# Thin film, thick film, and the gap between

When X-ray absorption is recorded through fluorescence, a strong peak comes out too low: the element being measured shadows its own deeper layers. Let $\chi$ be the true height of a peak above the plateau that follows the absorption edge, in units of the plateau, and $m$ the height measured. Two short formulas link them. For a thin film of thickness $d$,

$$1+m\approx(1+\chi)\left(1-\frac{\mu_0\chi d}{2\sin\phi}\right),$$

where $\mu_0$ is the absorption coefficient of the edge on the plateau and $\phi$ the angle between beam and surface. For a thick film,

$$m=\frac{(1-s)\chi}{1+s\chi},$$

where $s$ is the edge's share of the effective absorption, exit losses included. The figure tests both against the full formula for a uniform erbium film, with beam and detector at 45° and rough typical coefficients: $\mu_0=0.20$ µm⁻¹ and $s=0.385$.

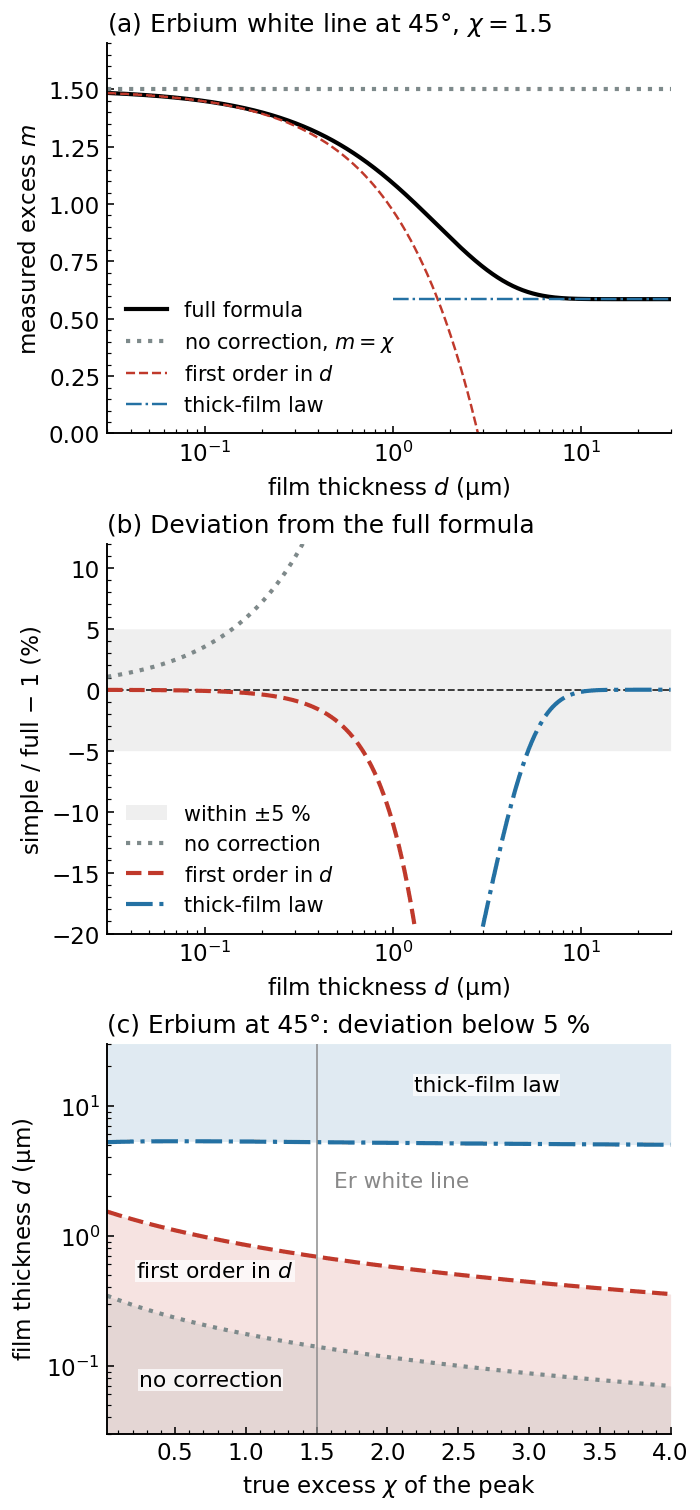

## Reading off the range

Take the strong erbium peak called the white line, $\chi=1.5$, and accept an error of 5 % in $m$. In panel (b), the dotted curve leaves the grey band near 0.14 µm; below that, no correction is needed. The red curve stays inside up to about 0.7 µm, so one first-order term extends the usable range fivefold. The blue curve enters the band only at about 5 µm. Between 0.7 and 5 µm, use the full formula.

Agreement between the two short formulas is no substitute for it. In panel (a) they cross near 1.7 µm, right inside the gap. Read the black curve directly above the crossing: both formulas are about a third too low there.

## How the limits move with the peak

Panel (c) repeats the test for other peak heights. The two lower boundaries fall together, because a stronger peak casts a deeper shadow. To first order, the fraction of the height lost is

$$\frac{\chi-m}{\chi}\approx(1+\chi)\frac{\mu_0d}{2\sin\phi},$$

so the thickness that needs no correction shrinks roughly as $1/(1+\chi)$. A film is therefore not "thin" by its thickness alone. Follow a 0.5 µm film horizontally across the panel: where it leaves the red region, the axis below gives the strongest peak that the first-order formula can handle.

The upper boundary hardly moves. Since $m$ compares the peak with the plateau, the film must be thick at both energies, meaning that still deeper layers would add almost no signal. The plateau, where absorption is weaker, is the last to meet this condition, and its absorption does not depend on $\chi$. For this metal and geometry, one thickness limit thus serves for every peak height drawn, while the thin-film limit has to be checked peak by peak.